# How well must I mount the crystal, and at what field?

Purpose: make an antisymmetric J coupling show up in the line positions of a rigid, axial pair of nearly like spins ½. The coupling vector has length $a$ and lies along the pair axis. I want each line to move by at least 60 Hz, and my crystal mount is good to ±5°.

The couplings are model values, not those of a real pair. The curves come from diagonalizing the central $\alpha\beta,\beta\alpha$ block in the strong-field limit, with the Zeeman frequency difference $\delta$ held fixed as the crystal turns.

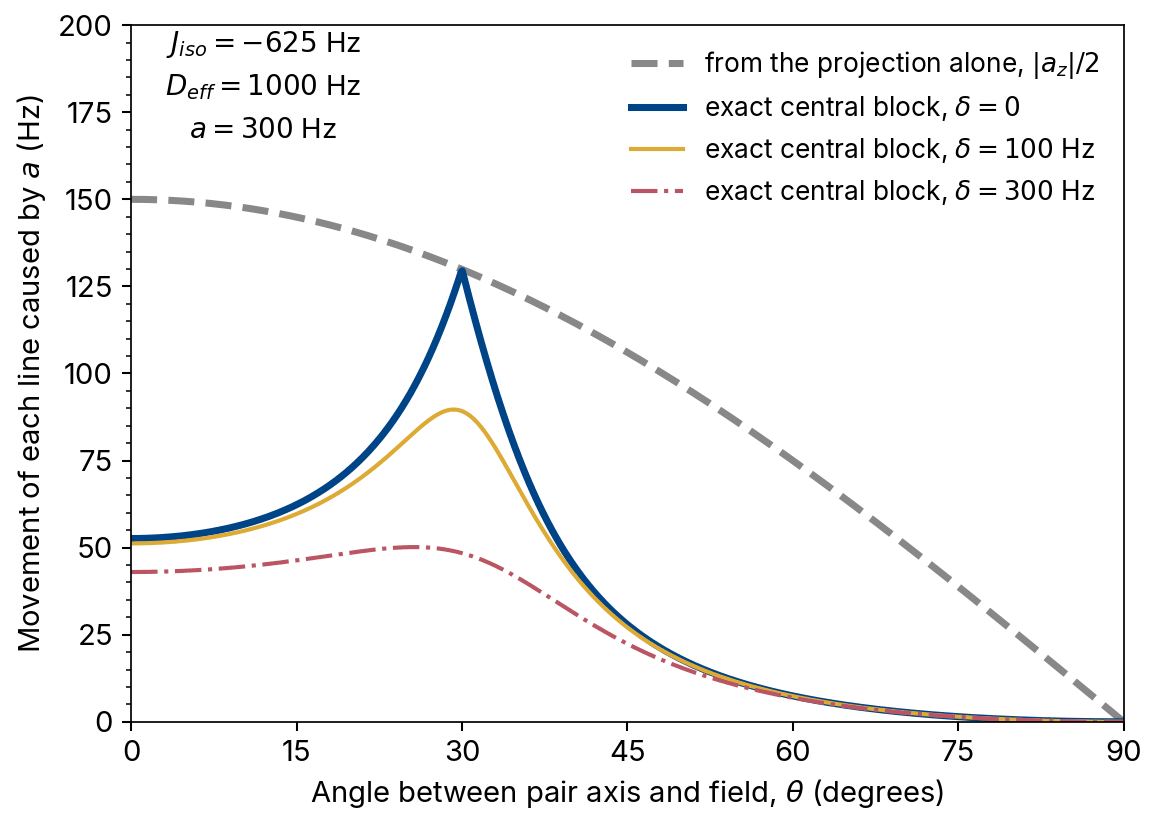

The blue curve has a sharp point where it touches the grey one. Allowing $\delta=100$ Hz (yellow) cuts that point off badly. But go 5° to the right, to 35°: the step from yellow up to blue is only about a quarter of the step between their tops. So a small $\delta$ is expensive only if the crystal is well aligned. Why?

## Trading hertz for degrees

The movement of each line is

$$\tfrac12\left(\sqrt{\delta^2+P^2+a_z^2}-\sqrt{\delta^2+P^2}\right),$$

with $a_z=a\cos\theta$ and $P=J_{\rm iso}+\tfrac12D_{\rm eff}(3\cos^2\theta-1)$. Here $J_{\rm iso}$ is the isotropic coupling and $D_{\rm eff}$ the effective dipolar constant, which includes the anisotropy of J.

$P$ and $\delta$ enter in the same way. Each holds the central levels apart before $a$ can act. $P$ vanishes at the blue point, so a misalignment there should do the same damage as a frequency difference. The exchange rate is the slope of $P$ at 30°:

$$\left|\frac{dP}{d\theta}\right|=\tfrac32D_{\rm eff}\sin2\theta=1299\ \text{Hz/rad}\approx22.7\ \text{Hz per degree}.$$

So 100 Hz of $\delta$ should cost as much as $100/22.7=4.4°$ of tilt.

Test: lay a ruler horizontally across the top of the yellow curve. It cuts the blue curve on both sides, at points roughly 9° apart, or about 4.5° per side. That agrees within my reading. The cuts aren't quite symmetric about 30°, because $a_z$ shrinks and $P$ steepens as the angle grows.

My ±5° mount is therefore already worth about 113 Hz of $\delta$. Forcing $\delta$ far below that buys little at the edges of the error range.

## Settings

**Angle: 30°.** The salmon curve peaks a few degrees lower, but I won't be using it: it stays under 60 Hz at every angle.

**Frequency difference: 100 Hz.** Following yellow from 25° to 35°, I stay above 60 Hz throughout, with the thinner margin on the right. If the mount has a known bias, it should be towards smaller angles.

**Field: lower, if necessary.** If $\delta$ is a chemical-shift difference, it scales with the field. A pair with $\delta=300$ Hz reaches 100 Hz at one third of the field. Here the weaker magnet gives the larger effect, provided the Zeeman frequencies remain far above all the couplings.

**First upgrade: a better goniometer.** My worst case is yellow at 35°, about 68 Hz. Removing $\delta$ entirely would lift it only to blue at the same angle, about 77 Hz. Aligning perfectly and leaving $\delta$ at 100 Hz would lift it almost to the yellow top, about 89 Hz. To climb from there towards the blue point, $\delta$ has to shrink too, with the alignment kept good to about a degree for every 23 Hz of $\delta$ that remains.

For another pair, the angle to aim for follows from $P=0$:

$$\cos^2\theta=\frac13\left(1-\frac{2J_{\rm iso}}{D_{\rm eff}}\right).$$

With the present values this gives $2.25/3=0.75$, hence 30°. A solution exists only for $-1\le J_{\rm iso}/D_{\rm eff}\le\tfrac12$, so that ratio is the first thing to check when choosing a compound. At the upper limit the angle is 90°, where $a_z$ is zero and there is nothing left to detect. I'd look for a negative ratio, which puts the crossing at a smaller angle and keeps more of $a$ along the field.